# Quadruple patterning: how do the three spaces respond when one source of error changes?

## Question

I am working out the error budget of a self-aligned quadruple patterning sequence. Mandrels of nominal width 42 nm are printed at a pitch of 112 nm. A SiO₂ first spacer is formed on each mandrel sidewall, and the mandrels are removed. A TiO₂ second spacer is then formed on each SiO₂ sidewall, and the SiO₂ is removed. Both spacers are nominally 14 nm wide, and the TiO₂ lines are the final pattern.

From wafer to wafer the SiO₂ width has a standard deviation $\sigma_1$ of 0.4 nm and the TiO₂ width a standard deviation $\sigma_2$ of 0.2 nm. For the mandrel width I assume a standard deviation $\sigma_m$ of 0.6 nm.

How much do the spaces between the lines vary? In which direction, and by how much, does that change if I

1. halve $\sigma_1$,
2. halve $\sigma_2$,
3. halve $\sigma_m$,
4. exchange the order of the two films,
5. let the errors of the two spacers be correlated,
6. adjust the SiO₂ width on each wafer according to the measured mandrel width?

In particular, the space left inside a mandrel and the space left between two mandrels are both narrowed by the TiO₂. Does a better TiO₂ step make them match better?

## Answer

The TiO₂ width cancels from the difference of those two spaces, so a better TiO₂ step makes each of them steadier and leaves their mismatch unchanged. This and the six responses follow from the positions of the line edges.

### Premises

- The mandrel pitch $P$ is fixed. The mandrel width $m$, the first spacer width $s_1$ and the second spacer width $s_2$ are random.
- The errors are global: each width has one value across a wafer, the same on left and right sidewalls. Variances are taken over wafers.
- Sidewalls are vertical, and removing a material does not move the edges of what remains.
- The errors are small enough that every space stays open.
- The deviations $\delta m$, $\delta s_1$, $\delta s_2$ from the nominal widths have zero mean and are positive for a wider feature. Their variances are $V_m=\sigma_m^2$, $V_1=\sigma_1^2$ and $V_2=\sigma_2^2$. They are independent, except in changes 5 and 6.

The names SiO₂ and TiO₂ label the two steps. The numbers below are those of this geometric model with the assumed $\sigma_m$.

### The three spaces

Centre a mandrel at $x=0$. Its right-hand first spacer extends from $m/2$ to $m/2+s_1$. The two TiO₂ lines on that spacer occupy

$$\left[\frac m2-s_2,\ \frac m2\right]\quad\text{and}\quad\left[\frac m2+s_1,\ \frac m2+s_1+s_2\right].$$

Their mirror images lie at negative $x$, and the pattern repeats with period $P$. Each period therefore holds four lines and four spaces of three kinds. The *spacer space* $A$, where the SiO₂ stood, occurs twice. The *core space* $C$ lies where the mandrel stood, and the *gap space* $G$ lies between neighbouring mandrels. Subtracting edge positions gives

$$A=s_1,\qquad C=m-2s_2,\qquad G=P-m-2s_1-2s_2. \tag{1}$$

These satisfy $2A+C+G+4s_2=P$, and at the nominal widths all three equal 14 nm. The core-gap difference is

$$D=C-G=2m+2s_1-P,$$

in which $s_2$ has cancelled.

### Their variances

Each of the four quantities deviates from its nominal value by a linear combination $\delta X=\sum_i c_i\,\delta_i$ of the three errors. Squaring and averaging gives

$$\operatorname{Var}X=\sum_i c_i^2V_i+2\sum_{i<j}c_ic_j\operatorname{Cov}(\delta_i,\delta_j). \tag{2}$$

For independent errors the covariances vanish, and

$$\begin{aligned}\operatorname{Var}A&=V_1,\\ \operatorname{Var}C&=V_m+4V_2,\\ \operatorname{Var}G&=V_m+4V_1+4V_2,\\ \operatorname{Var}D&=4(V_m+V_1).\end{aligned} \tag{3}$$

A spacer enters the core or gap variance with weight 4 because it moves both walls of that space by the same amount in opposite directions: the width error is doubled before it is squared. The gap contains every term that appears in the other two spaces, so it has the largest variance of the three.

The core and the gap share two errors. A wider mandrel opens one and closes the other, while a wider TiO₂ spacer closes both. Hence

$$\operatorname{Cov}(C,G)=4V_2-V_m,$$

which is -0.20 nm² here. Inserting it in $\operatorname{Var}D=\operatorname{Var}C+\operatorname{Var}G-2\operatorname{Cov}(C,G)$ reproduces the last line of (3).

Define the *share* of source $i$ in quantity $X$ as $w=c_i^2V_i/\operatorname{Var}X$. The starting point is then:

| Quantity | Standard deviation (nm) | Mandrel share | SiO₂ share | TiO₂ share |
|---|---|---|---|---|
| $A$ | 0.400 | 0 | 1 | 0 |
| $C$ | 0.721 | 0.692 | 0 | 0.308 |
| $G$ | 1.077 | 0.310 | 0.552 | 0.138 |
| $D$ | 1.442 | 0.692 | 0.308 | 0 |

### A rule for predicting the response

Multiplying one source's standard deviation by $\lambda$ multiplies its term in (3) by $\lambda^2$ and leaves the other terms alone. The standard deviation of $X$ changes from $\sigma_X$ to $\sigma_X'$, with

$$\frac{\sigma_X'}{\sigma_X}=\sqrt{1+(\lambda^2-1)\,w}. \tag{4}$$

For a halving, the fractional drop is $f=1-\sqrt{1-3w/4}$. This is a convex function of $w$ that starts from zero with slope $3/8$ and reaches $1/2$ at $w=1$. It lies above its initial tangent and below its chord:

$$\frac{3w}{8}\le f\le\frac w2. \tag{5}$$

The table of shares thus brackets the effect of halving any one source.

### 1. Halve the SiO₂ error

**Reasoning.** The SiO₂ grows outward from the mandrel, so it does not move the walls of the core. It is the whole of the error in $A$, so $\sigma_A$ halves. By (5), $\sigma_G$ should drop by between 20.7% and 27.6%, and $\sigma_D$ by between 11.5% and 15.4%.

**Calculation.** Replacing $V_1$ by $V_1/4$ in (3), $\sigma_G$ becomes 0.825 nm, a drop of 23.4%, and $\sigma_D$ becomes 1.265 nm, a drop of 12.3%.

### 2. Halve the TiO₂ error

**Reasoning.** The TiO₂ grows away from the SiO₂, so $A$ is untouched. It narrows the core and the gap equally, so $D$ is untouched too. Core and gap lose the same variance, $3V_2$, which is a larger fraction of the core's smaller total. The predicted drops are 11.5% to 15.4% for $\sigma_C$ and 5.2% to 6.9% for $\sigma_G$.

**Calculation.** With $V_2/4$ in place of $V_2$, $\sigma_C$ becomes 0.632 nm, down 12.3%, and $\sigma_G$ becomes 1.020 nm, down 5.3%. The covariance of core and gap also falls by $3V_2$, so $\operatorname{Var}D$ changes by $-3V_2-3V_2+6V_2=0$.

### 3. Halve the mandrel error

**Reasoning.** A mandrel error shifts each first spacer without changing its width, so $A$ is untouched. The mandrel has the larger share in both $C$ and $D$. The two shares are equal here because $\sigma_1=2\sigma_2$, so $\sigma_C$ and $\sigma_D$ should drop by the same fraction, between 26.0% and 34.6%. For $\sigma_G$ the bracket is 11.6% to 15.5%.

**Calculation.** With $V_m/4$ in place of $V_m$, $\sigma_C$ becomes 0.500 nm and $\sigma_D$ becomes 1.000 nm, both down 30.7%. The gap value $\sigma_G$ becomes 0.943 nm, down 12.4%.

Comparing terms in (3) ranks these three improvements. For the gap, halving the SiO₂ error does more than halving the mandrel error if $2\sigma_1>\sigma_m$. For the difference, the mandrel does more than the SiO₂ if $\sigma_m>\sigma_1$. For the core, the mandrel does more than the TiO₂ if $\sigma_m>2\sigma_2$. All three inequalities hold for these inputs.

### 4. Exchange the two films

Assume that each film keeps its standard deviation when it moves to the other step, so that $V_1$ and $V_2$ trade places.

**Reasoning.** The gap depends on the sum $V_1+V_2$ and cannot change. The first spacer's error is halved, so $A$ and $D$ respond as in change 1. The second spacer's error is doubled, so the core gets worse. Equation (4) with $\lambda=2$ gives the factor $\sqrt{1+3w}$, a rise of less than $3w/2$, which is 46.2%.

**Calculation.** The core variance rises by $4(V_1-V_2)$, or 0.48 nm², and the variance of the difference falls by the same amount. Thus $\sigma_C$ becomes 1.000 nm, up 38.7%, while $\sigma_D$ becomes 1.265 nm. The covariance of core and gap turns positive, to 0.28 nm². The two spaces now tend to widen and narrow together, and they match better although neither has become steadier.

### 5. Correlate the two spacers

Let $\operatorname{Cov}(\delta s_1,\delta s_2)=\rho\,\sigma_1\sigma_2$, with the individual variances unchanged and the mandrel still independent.

**Reasoning.** The cross term in (2) requires both spacers to appear in the same quantity. By (1) that happens in $G$, and in none of $A$, $C$ and $D$. Both spacers narrow the gap, so a positive correlation makes their errors reinforce each other and a negative one makes them partly cancel. The cross term is $2(-2)(-2)\rho\sigma_1\sigma_2$, so to first order in $\rho$ the fractional change of $\sigma_G$ is $4\rho\sigma_1\sigma_2/\operatorname{Var}G$, with the uncorrelated variance in the denominator. For an assumed $|\rho|$ of 0.5 its size is 13.8%. The square root is concave, so the rise should be smaller than this estimate and the fall larger.

**Calculation.** The gap variance is

$$\operatorname{Var}G=V_m+4V_1+4V_2+8\rho\,\sigma_1\sigma_2.$$

With the positive sign $\sigma_G$ becomes 1.217 nm, up 13.0%. With the negative sign it becomes 0.917 nm, down 14.9%.

### 6. Adjust the SiO₂ to the measured mandrel

Suppose that $\delta m$ is measured without error on each wafer and that the SiO₂ target is corrected with a gain $k$:

$$\delta s_1=-k\,\delta m+\varepsilon.$$

The residual error $\varepsilon$ has variance $V_1$ and is independent of $\delta m$ and $\delta s_2$.

**Reasoning.** A mandrel that is too wide by $\delta m$ adds $\delta m$ to the core and takes $\delta m$ from the gap. Thinning each of the two SiO₂ spacers by $\delta m/2$ restores the gap, so $k=1/2$ removes the mandrel term from $G$ and halves the mandrel's effect on $D$, as in change 3. Matching the gap to the widened core takes twice that correction. At $k=1$, therefore, $\sigma_D$ should fall to $2\sigma_1$ while $\sigma_G$ returns to its original value. The core is unaffected, and any nonzero gain copies mandrel error into $A$.

**Calculation.** Substituting in (1) and applying (2) to the independent errors $\delta m$, $\varepsilon$ and $\delta s_2$ gives

$$\begin{aligned}\operatorname{Var}A&=k^2V_m+V_1,\\ \operatorname{Var}G&=(1-2k)^2V_m+4V_1+4V_2,\\ \operatorname{Var}D&=4\left[(1-k)^2V_m+V_1\right].\end{aligned}$$

At $k=1/2$, $\sigma_G$ falls by 17.0% and $\sigma_A$ rises by 25.0%. At $k=1$, $\sigma_D$ falls by 44.5% and $\sigma_A$ rises by 80.3%.

To weigh all four spaces of a period equally, add their variances:

$$2\operatorname{Var}A+\operatorname{Var}C+\operatorname{Var}G=\left[\frac43+6\left(k-\frac13\right)^2\right]V_m+6V_1+8V_2.$$

For any nonzero $V_m$ the minimum lies at $k=1/3$, whatever the spacer variances. At that gain the root-mean-square error of the four spaces is 0.663 nm, against 0.707 nm without correction.

Can one gain minimize all of these errors at once? The plot shows the four standard deviations and the root-mean-square error of the four spaces against $k$, with $\sigma_m$, $\sigma_1$ and $\sigma_2$ held at 0.6 nm, 0.4 nm and 0.2 nm. The core does not respond, and the other curves have their minima at different gains: $\sigma_A$ at $k=0$, the root-mean-square error at $k=1/3$, $\sigma_G$ at $k=1/2$ and $\sigma_D$ at $k=1$.

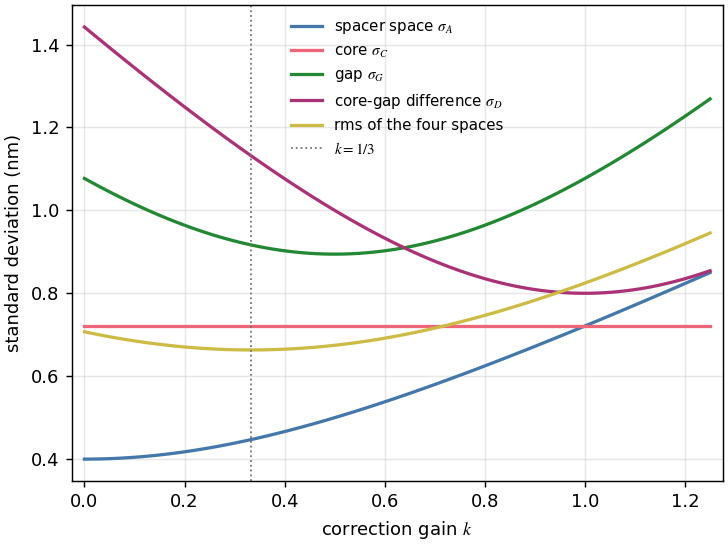

### The responses side by side

All entries are standard deviations in nm, and each row differs from the starting point by the one change named.

| Change | $\sigma_A$ | $\sigma_C$ | $\sigma_G$ | $\sigma_D$ |
|---|---|---|---|---|
| None | 0.400 | 0.721 | 1.077 | 1.442 |
| SiO₂ error halved | 0.200 | 0.721 | 0.825 | 1.265 |
| TiO₂ error halved | 0.400 | 0.632 | 1.020 | 1.442 |
| Mandrel error halved | 0.400 | 0.500 | 0.943 | 1.000 |
| Films exchanged | 0.200 | 1.000 | 1.077 | 1.265 |
| Spacer correlation +0.5 | 0.400 | 0.721 | 1.217 | 1.442 |
| Spacer correlation −0.5 | 0.400 | 0.721 | 0.917 | 1.442 |
| Correction with $k=1/2$ | 0.500 | 0.721 | 0.894 | 1.000 |
| Correction with $k=1$ | 0.721 | 0.721 | 1.077 | 0.800 |